# Sigmoidal uptake from cooperative proton transfer

## Problem 1. The rate law

**Lecturer:** In ligand exchange, a surface hydroxyl group gives its proton to a ligand of the precursor, and the protonated ligand is released. For an aminosilane we take the step to be

$$\equiv\!\mathrm{Si{-}OH}+\mathrm{R_3Si{-}NR'_2}\;\longrightarrow\;\equiv\!\mathrm{Si{-}O{-}SiR_3}+\mathrm{HNR'_2}.$$

Let $\theta$ be the reacted fraction of a large number of equivalent sites. Find $d\theta/dt$ from four premises.

1. Exchange is irreversible, consumes one site and releases one amine. Temperature and precursor pressure are constant.
2. A fixed fraction $f$ of the released amine stays on the surface throughout the exposure, and the rest is pumped away. The held amine occupies holding positions, one per site, and blocks no site. Each site has $z$ neighbouring positions.
3. The held amine hops so quickly that each position is occupied independently of the other positions and of which sites have reacted.
4. An unreacted site with $m$ amine neighbours reacts with probability $k+m\delta$ per unit time, where $k>0$ and $k+z\delta>0$.

### Solution

**Student:** I object already. Each amine is born at a reacted site, so the reaction should spread in patches. How can the average coverage describe that?

**Lecturer:** Premise 3 erases the memory of where the amine was born. There are $f\theta$ held amines per position, so each position is occupied with probability $f\theta$, including those beside an unreacted site. The number $m$ is then binomial with mean $zf\theta$, and the mean rate per unreacted site is

$$\langle k+m\delta\rangle=k+zf\delta\,\theta .$$

Multiply by the unreacted fraction $1-\theta$:

$$\frac{d\theta}{dt}=k(1-\theta)(1+c\theta),\qquad c=\frac{zf\delta}{k}. \tag{1}$$

**Student:** You have not said that $\delta$ is positive. Could the rate turn negative?

**Lecturer:** A positive $\delta$ describes an amine that assists the proton transfer, and a negative one an amine that hinders it. Since $z\delta>-k$ and $0\le f\le1$, we have $c>-1$ in both cases. The factor $1+c\theta$ is therefore positive for $0\le\theta\le1$.

## Problem 2. The uptake curve

**Lecturer:** Solve equation (1) for a clean surface, $\theta(0)=0$, with $c>-1$. Find how the curve approaches saturation.

### Solution

**Student:** I separate the variables and use partial fractions:

$$\frac{1}{(1-\theta)(1+c\theta)}=\frac{1}{1+c}\left[\frac{1}{1-\theta}+\frac{c}{1+c\theta}\right].$$

Integration from the clean surface gives the time needed to reach a coverage $\theta$:

$$t(\theta)=\frac{1}{(1+c)k}\,\ln\frac{1+c\theta}{1-\theta}. \tag{2}$$

Then $1+c\theta=(1-\theta)e^{(1+c)kt}$, which is linear in $\theta$, so

$$\boxed{\;\theta(t)=\frac{e^{(1+c)kt}-1}{e^{(1+c)kt}+c}\;} \tag{3}$$

But I distrust that denominator when $c$ is negative.

**Lecturer:** For $t\ge0$ the exponential is at least 1, so the denominator is at least $1+c$, which is positive. The unreacted fraction is

$$1-\theta=\frac{1+c}{e^{(1+c)kt}+c}.$$

It falls monotonically from 1 towards 0, so every coverage between 0 and 1 is passed once. Setting $c=0$ gives the Langmuir curve $\theta=1-e^{-kt}$.

**Student:** At long times this gives $1-\theta\sim(1+c)e^{-(1+c)kt}$, yet the initial slope is $k$ whatever $c$ is. Why are there two rate constants?

**Lecturer:** The first sites react with no amine present, at the rate $k$. The last ones have on average $zf$ amine neighbours and react at the rate $k+zf\delta=(1+c)k$.

## Problem 3. When the curve is sigmoidal

**Lecturer:** Call the curve sigmoidal if it has an inflection at a positive time. Find the condition on $c$, and find the coverage, time and rate at the inflection.

### Solution

**Student:** Surely any positive $c$ will do. The product speeds up the reaction, so the curve must start by bending upwards.

**Lecturer:** The reaction also uses up sites. Expand the right side of equation (1):

$$\frac{d\theta}{dt}=k\left[1+(c-1)\theta-c\theta^2\right].$$

To first order in $\theta$, catalysis adds $c\theta$ inside the bracket and the loss of sites subtracts $\theta$. By the chain rule,

$$\frac{d^2\theta}{dt^2}=k\,(c-1-2c\theta)\,\frac{d\theta}{dt}. \tag{4}$$

Because $d\theta/dt>0$, the curvature has the sign of $g(\theta)=c-1-2c\theta$. This is a straight line with $g(0)=c-1$ and $g(1)=-(1+c)<0$. It changes sign between 0 and 1 if and only if $g(0)>0$. An inflection at positive time therefore exists if and only if $c>1$, and it lies at

$$\boxed{\;\theta^*=\frac{c-1}{2c}\;} \tag{5}$$

**Student:** Then try $c=-1/2$. Equation (5) gives $\theta^*=3/2$, which is positive.

**Lecturer:** It also exceeds 1, so the surface never reaches it. For $-1<c<1$ both ends of the line $g$ are negative, and the curve is concave throughout. For $c=1$ the curvature vanishes at $t=0$ and is negative afterwards.

**Student:** For $c>1$, then, I have $1+c\theta^*=(1+c)/2$ and $1-\theta^*=(1+c)/(2c)$. Their ratio is $c$, so equations (2) and (1) give

$$t^*=\frac{\ln c}{(1+c)k},\qquad \left.\frac{d\theta}{dt}\right|_{t^*}=\frac{(1+c)^2}{4c}\,k. \tag{6}$$

**Lecturer:** That is the maximum rate, since the curvature passes from positive to negative there. Also, $\theta^*=1/2-1/(2c)$, so the inflection comes before half coverage for every finite $c>1$.

## Problem 4. What the curve says about the mechanism

**Lecturer:** Recover $c$ and $k$ from an uptake curve. Then take $c>0$ and read $k$ and $m\delta$ as the rates of two parallel channels, one direct and one assisted by amine. What fraction of the sites has reacted directly once the surface is saturated?

### Solution

**Student:** If there is an inflection, I invert equations (5) and (6):

$$c=\frac{1}{1-2\theta^*},\qquad k=\frac{\ln c}{(1+c)\,t^*}.$$

If there is none, I would conclude that the amine does nothing.

**Lecturer:** That would miss the whole range $0<c\le1$, in which the amine catalyses without producing an inflection. Divide out the loss of sites:

$$\frac{1}{1-\theta}\frac{d\theta}{dt}=k+kc\,\theta .$$

Plotted against $\theta$, this is a straight line with intercept $k$ and slope $kc$ for every $c>-1$.

**Student:** For the direct share I would take $1/(1+c)$, the ratio of the initial to the final rate constant.

**Lecturer:** That is the share among the last sites to react. At coverage $\theta$ the share is $1/(1+c\theta)$, and each increment of coverage has to be counted with its own share:

$$\phi_{\rm dir}=\int_0^1\frac{d\theta}{1+c\theta}=\frac{\ln(1+c)}{c}. \tag{7}$$

The integrand exceeds $1/(1+c)$ for $\theta<1$, so your estimate is too small.

## Problem 5. An aminosilane on silica

**Lecturer:** Expose a clean model silica surface to $\mathrm{(CH_3)_3Si{-}N(CH_3)_2}$, of molecular mass $M$ = 117.27 amu. Treat the precursor as an ideal gas at pressure $p$ = 10 Pa, with gas and surface at $T$ = 400 K. In the model, a held dimethylamine molecule accepts the hydroxyl proton and passes a proton to the leaving amino group, so it is not consumed.

An impact on an unreacted site leads to direct exchange with probability $s_0e^{-E_d/k_BT}$, where $k_B$ is the Boltzmann constant. Each neighbouring amine adds a channel with the same prefactor and a barrier lower by $\Delta E$. The following parameters are all assumed, so the results belong to the model.

| Assumed parameter | Value |
|---|---|
| Density of reactive sites $n_s$ | 2 nm⁻² |
| Prefactor $s_0$ | 0.1 |
| Direct barrier $E_d$ | 0.40 eV |
| Barrier lowering $\Delta E$ | 0.10 eV |
| Neighbouring positions $z$ | 4 |
| Retained fraction $f$ | 0.2 |

Decide whether the uptake is sigmoidal, and find the time to reach $\theta$ = 0.99. How much amine must be retained for an inflection to exist?

### Solution

**Student:** The Hertz–Knudsen formula for a Maxwellian gas gives the flux onto the surface,

$$J=\frac{p}{\sqrt{2\pi Mk_BT}},$$

which is 1.22 × 10¹⁹ cm⁻² s⁻¹. I assign each site the area $1/n_s$, so it receives $J/n_s$ impacts per unit time. Then

$$k=\frac{J}{n_s}\,s_0\,e^{-E_d/k_BT},\qquad \delta=k\,e^{\Delta E/k_BT},\qquad c=zf\,e^{\Delta E/k_BT}. \tag{8}$$

This gives $k$ = 0.0555 s⁻¹, $\delta$ = 1.01 s⁻¹ and $c$ = 14.6. Since $c>1$, the uptake is sigmoidal.

**Lecturer:** By equations (5) and (6), the inflection lies at $\theta^*$ = 0.466 and $t^*$ = 3.10 s, where the rate is 4.16 times its initial value. Equation (2) gives 8.50 s to reach the target coverage. By equation (7), a fraction 0.189 of the saturated layer forms through the direct channel, and the rest forms with the help of amine.

**Student:** More pressure releases amine faster. Couldn't I make any such surface sigmoidal by raising $p$?

**Lecturer:** Both $k$ and $\delta$ are proportional to $p$, so at fixed $f$ the pressure cancels from $c$. Raising it shortens all times as $1/p$ and leaves $\theta^*$ unchanged. The retained fraction does enter $c$, and by equation (8) the condition $c>1$ reads

$$f>f_c=\frac{1}{z}\,e^{-\Delta E/k_BT}.$$

Here $f_c$ = 0.0137. Compare our surface with one that retains no amine, and with one whose assumed retained fraction is 0.01, below this threshold.

| $f$ | $c$ | Inflection | Time to reach $\theta$ = 0.99 (s) |
|---|---|---|---|
| 0 | 0 | none | 83.0 |
| 0.01 | 0.728 | none | 53.7 |
| 0.2 | 14.6 | at $\theta^*$ = 0.466 | 8.50 |

**Student:** So the middle surface reaches the target sooner than the first, although its curve is concave throughout.

**Lecturer:** Yes. At any coverage between 0 and 1 the rate in equation (1) increases with $c$, so any retained amine shortens the exposure in this model, whereas an inflection requires $f>f_c$. With $f$ = 0.2, the exposure is shorter by a factor of 9.76 than on the surface that retains no amine.

How does the retained amine change the shape of the uptake curve? The plot shows equation (3) for the three surfaces at $p$ = 10 Pa and $T$ = 400 K, where all start with the same slope $k$ = 0.0555 s⁻¹. The curves for $f=0$ and $f$ = 0.01 are concave from the start, whereas the one for $f$ = 0.2 steepens up to its inflection at $t^*$ = 3.10 s and reaches $\theta$ = 0.99 while the other two are still below half coverage.

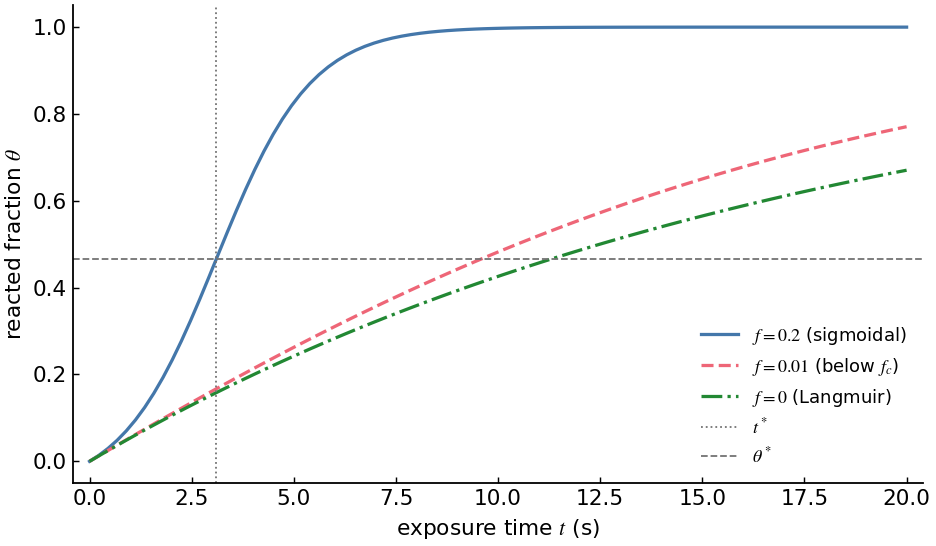

